# Neutral silicon vacancy: scaling of the $t_2^2$ multiplets

**Summary.** In the configuration $a_1^2t_2^2$ the order and relative spacings of the terms are set by one ratio, $r=(U-J)/X$. If products of different dangling hybrids are small, mixing with other configurations adds a second ratio, $X/D$, where $D$ is the $a_1$–$t_2$ splitting. The first ratio puts $^3T_1$ lowest. The second favours $^1E$, and the two effects balance, to leading order, at $4X^2/D=U-J$.

## Premises and conventions

- The nuclei are fixed at tetrahedral ($T_d$) positions. Spin–orbit coupling is left out.
- Four electrons occupy one $a_1$ orbital, called $a$, and three real $t_2$ orbitals $x,y,z$. The one-electron energy of $t_2$ lies $D>0$ above that of $a_1$.
- $(pq|rs)$ is the Coulomb energy between the densities $pq$ and $rs$. We write $U=(xx|xx)$, $J=(xx|yy)$, $X=(xy|xy)$.

The twofold rotations of $T_d$ each reverse two of the three orbitals. An integral over $t_2$ orbitals therefore vanishes unless each orbital occurs an even number of times, which leaves $U$, $J$ and $X$.

## First order: four terms

The filled $a_1$ shell shifts all states of $t_2^2$ equally, so we drop its contribution.

- The antisymmetric spatial products $xy-yx$, and their partners, form $T_1$ and are spin triplets. Their energy is $J-X$.
- The symmetric products $xy+yx$ form $T_2$ and are singlets with energy $J+X$.
- The products $xx,yy,zz$ have diagonal elements $U$ and off-diagonal elements $X$. The sum of all three is $A_1$; the two combinations orthogonal to it are $E$.

| Term | Energy | Energy above $^3T_1$ | In units of $X$ |
|---|---|---|---|
| $^3T_1$ | $J-X$ | $0$ | $0$ |
| $^1T_2$ | $J+X$ | $2X$ | $2$ |
| $^1E$ | $U-X$ | $U-J$ | $r$ |
| $^1A_1$ | $U+2X$ | $U-J+3X$ | $r+3$ |

The configuration $t_2^4$ is two holes in a filled $t_2$ shell. It has the same four terms with the same spacings, and each energy is raised by $U+4(J-X/2)$.

## Dimensional analysis

Let $\ell$ be the orbital size and $\varepsilon$ a uniform relative permittivity. The Coulomb energy unit is

$$E_C=\frac{e^2}{4\pi\varepsilon_0\varepsilon\ell}.$$

Stretching all orbitals at fixed shape multiplies every Coulomb integral by the same factor. Hence $X=\kappa E_C$ and $U-J=\kappa' E_C$, where $\kappa$ and $\kappa'$ depend on shape alone. The splittings scale as $1/(\varepsilon\ell)$, while $r=\kappa'/\kappa$ does not change. At first order, neither size nor uniform screening can reorder the terms.

## Regimes of $r$

**Allowed range.** A nonzero charge density has positive electrostatic self-energy. Therefore $X=(xy|xy)>0$ and

$$U-J=\tfrac12(xx-yy\,|\,xx-yy)>0 .$$

So $r>0$. At first order $^3T_1$ is lowest, and $^1A_1$ is highest because it lies $3X$ above $^1E$ and $U-J+X$ above $^1T_2$. The one possible crossing is between $^1E$ and $^1T_2$, where $r-2$ changes sign.

**The crossing of $^1E$ and $^1T_2$.** Let $x,y,z$ be the p orbitals of a spherical atom. Turning $x$ by an eighth of a turn about $z$ then gives $x'=(x+y)/\sqrt2$. Its self-energy is

$$(x'x'|x'x')=\tfrac12(U+J+2X).$$

By the spherical symmetry this must equal $U$, so $U=J+2X$ and $^1E$ is degenerate with $^1T_2$. The eighth of a turn is not an operation of $T_d$, so a tetrahedral centre is not bound to this relation. It can still meet it by a coincidence of its integrals. The departure is linear: $E(^1E)-E(^1T_2)=(r-2)X$.

**Small $r$.** $^1E$ approaches $^3T_1$, with separation $rX$. The other singlets stay $2X$ and $(3+r)X$ above $^3T_1$.

**Large $r$.** The levels form two pairs. $^3T_1$ and $^1T_2$ are $2X$ apart; $^1E$ and $^1A_1$ are $3X$ apart and lie higher by about $rX$.

## Why a vacancy can have small $r$

Build the orbitals from four orthonormal dangling hybrids $h_1,\dots,h_4$:

$$a=\tfrac12(h_1+h_2+h_3+h_4),\quad x=\tfrac12(h_1+h_2-h_3-h_4),$$
$$y=\tfrac12(h_1-h_2+h_3-h_4),\quad z=\tfrac12(h_1-h_2-h_3+h_4).$$

Then

$$x^2-y^2=(h_1-h_4)(h_2-h_3).$$

This density contains products of different hybrids and no squares. If all such products are scaled by a factor $\eta$, $U-J$ scales as $\eta^2$.

Now drop these products. Let $u$ be the repulsion of two electrons in one hybrid and $v$ that between two hybrids, with $w=u-v$. We call this the **site model**. It gives

$$U=J=v+\frac w4,\qquad X=\frac w4,\qquad r=0 .$$

At first order $^1E$ and $^3T_1$ are then degenerate, and configuration mixing decides their order.

## Second parameter: mixing, $X/D$

For a fixed number of electrons the site-model interaction is a constant plus $wN_d$, where $N_d$ counts doubly occupied hybrids. We drop the constant. The terms $^1E$ and $^3T_1$ of $a_1^2t_2^2$ mix with $a_1t_2^3$ (higher by $D$) and $t_2^4$ (higher by twice $D$). Let $d=D/X$. We measure energies $\mu$ in units of $X$ from the one-electron energy of $a_1t_2^3$.

**Triplet.** Take three spin-up electrons and one spin-down electron, that is, one spin-up hole and one spin-down electron. $N_d$ is 0 if both sit on the same hybrid and 1 otherwise. For one component of $T_1$, the four orbital states overlap with the same-hybrid state by $\tfrac12$ each, with suitable phases. The interaction is therefore $4X$ times the unit matrix minus $X$ times the matrix of ones. Two of the four states belong to $a_1t_2^3$, and their normalised sum is the one that couples:

$$M_T=\begin{pmatrix}3-d&-\sqrt2&-1\\-\sqrt2&2&-\sqrt2\\-1&-\sqrt2&3+d\end{pmatrix}.$$

**Singlet.** In orbital form, $wN_d$ moves a spin-up electron $q\to p$ and a spin-down electron $s\to r$ with amplitude $X$ whenever the product $pqrs$ has a positive sign on every hybrid. Write $[pq;rs]$ for spin-up electrons in $p,q$ and spin-down electrons in $r,s$, antisymmetric within each pair. One component of $E$ has the states

- $\Phi_0=([ax;ax]-[ay;ay])/\sqrt2$
- $\Phi_1=([zx;ay]+[ay;zx]-[zy;ax]-[ax;zy]-2[xy;az]-2[az;xy])/\sqrt{12}$
- $\Phi_2=([zx;zx]-[zy;zy])/\sqrt2$

and the matrix

$$M_E=\begin{pmatrix}3-d&\sqrt6&1\\\sqrt6&6&-\sqrt6\\1&-\sqrt6&3+d\end{pmatrix}.$$

The characteristic equations are

$$^1E:\ \mu^3-12\mu^2+(32-d^2)\mu+6d^2=0,$$
$$^3T_1:\ \mu^3-8\mu^2+(16-d^2)\mu+2d^2=0 .$$

Each has three real roots with positive sum and negative product, so exactly one root is negative. That root is the lowest level, $\mu_E$ or $\mu_T$. Define the singlet advantage $G=X(\mu_T-\mu_E)$.

**Weak interaction, $X\ll D$.** Inserting power series in $1/d$ gives

$$\mu_E=-d+3-\frac{13}{2d}+\frac{12}{d^2}+\dots,\qquad \mu_T=-d+3-\frac{5}{2d}-\frac{4}{d^2}+\dots$$

$$G=\frac{4X^2}{D}\left(1-\frac{4X}{D}+\dots\right).$$

**Strong interaction, $X\gg D$.** Series in $d$ give $\mu_E=-\frac{3}{16}d^2+\frac{15}{2048}d^4+\dots$ and $\mu_T=-d^2/8$ with no $d^4$ term, so

$$G=\frac{D^2}{16X}\left(1-\frac{15D^2}{128X^2}+\dots\right).$$

**Crossover.** The two leading forms meet at $D=w$, where each equals $X$. The cubic equations give $G=$ 0.296 $X$ at that point.

The singlet advantage $G$ in units of $X$ is plotted against $D/X$ for the site model, with the two leading forms for comparison. The result of the cubic equations follows $D^2/(16X)$ on the left and $4X^2/D$ on the right. In between it stays below both and passes through a broad maximum near $D=w$.

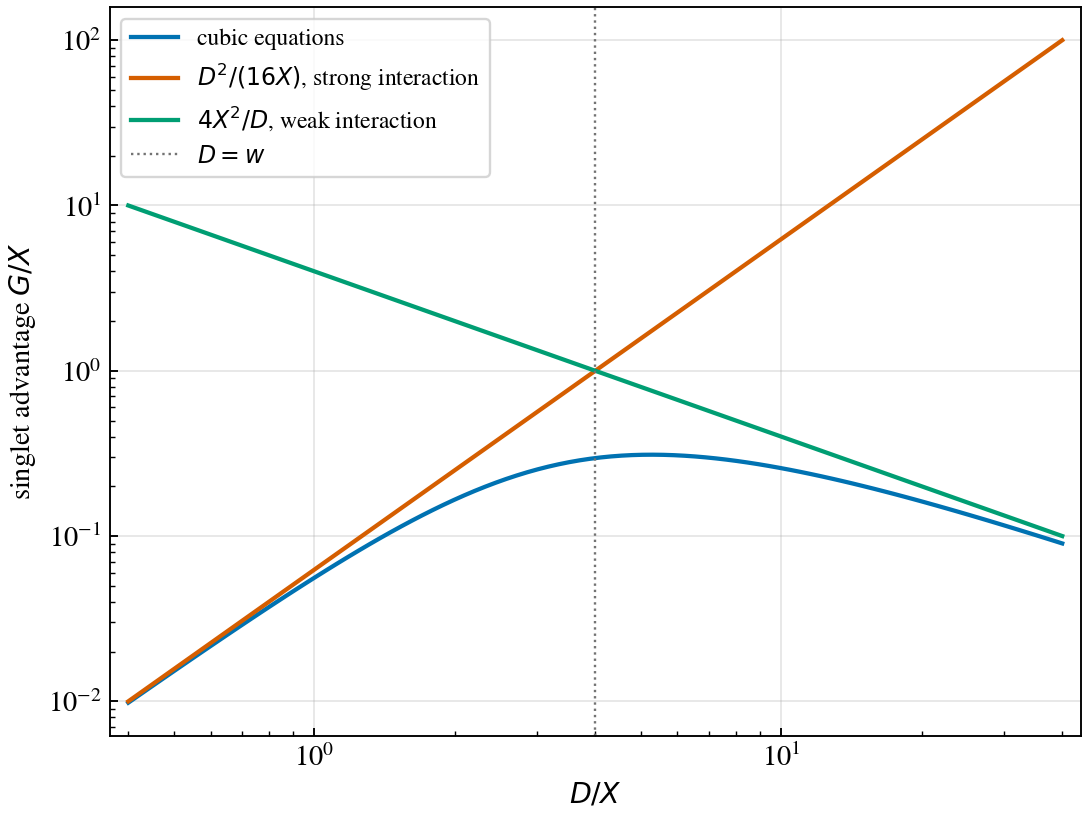

**No reversal inside the site model.** A common negative root would require

$$d^2=\frac{\mu(\mu-4)^2}{\mu-2}=\frac{\mu(\mu-4)(\mu-8)}{\mu-6},$$

hence $(\mu-4)(\mu-6)=(\mu-2)(\mu-8)$. Here the terms in $\mu^2$ and $\mu$ cancel and the constants differ, so no $\mu$ satisfies it. The two levels never cross for $d>0$. Since $G>0$ in both limits, $^1E$ lies below $^3T_1$ at every finite ratio $D/X>0$.

## Competition between the two parameters

Restore the products of different hybrids. Assume that they change each Coulomb integral by a small fraction of $X$, and that $X\ll D$. The leading terms then add:

$$E(^1E)-E(^3T_1)\simeq(U-J)-\frac{4X^2}{D}.$$

The order changes where $r$ passes through $4X/D$.

Size and screening now matter. Multiply $\varepsilon\ell$ by $s$ at fixed $D$. The first term falls as $1/s$ and the second as $1/s^2$, so they balance at

$$s_c=\frac{4X^2}{D\,(U-J)} .$$

As long as $X/s\ll D$, the singlet is lower for $s<s_c$ and the triplet for $s>s_c$.

## Numbers for a model silicon vacancy

We assume $X=$ 0.1 eV, $U-J=$ 0.01 eV, $D=$ 2 eV and $\ell=$ 0.2 nm. The model also assumes uniform screening with the bulk static dielectric constant of silicon, 11.7 (300 K, compiled value, Ioffe Institute). All results below belong to this model.

| Quantity | Value |
|---|---|
| $E_C$ | 0.615 eV |
| $\kappa=X/E_C$ | 0.163 |
| $r$ | 0.100 |
| $^1E$ above $^3T_1$, first order | 0.01 eV |
| $^1T_2$ above $^3T_1$, first order | 0.200 eV |
| $^1A_1$ above $^3T_1$, first order | 0.310 eV |
| $4X^2/D$ | 0.0200 eV |
| $G$ from the cubic equations | 0.0162 eV |
| $E(^1E)-E(^3T_1)$, leading terms | −0.0100 eV |
| $s_c$ | 2.00 |

The ratio $r$ is below 2, so $^1E$ lies under $^1T_2$. First order alone would make $^3T_1$ the ground term. Mixing outweighs $U-J$ and puts $^1E$ lowest, whether the leading form or the cubic value of $G$ is used. At the same permittivity and $D$, the leading terms return the triplet to the bottom once $\ell$ exceeds 0.400 nm.

## Which formula to use

| Condition | Result |
|---|---|
| $a_1^2t_2^2$ alone | $^3T_1$ lowest; order of $^1E$ and $^1T_2$ set by $r$ against 2 |
| Site model, $X\ll D$ | $^1E$ lower by $4X^2/D$ |
| Site model, $X\gg D$ | $^1E$ lower by $D^2/(16X)$ |
| Small hybrid products, $X\ll D$ | compare $U-J$ with $4X^2/D$ |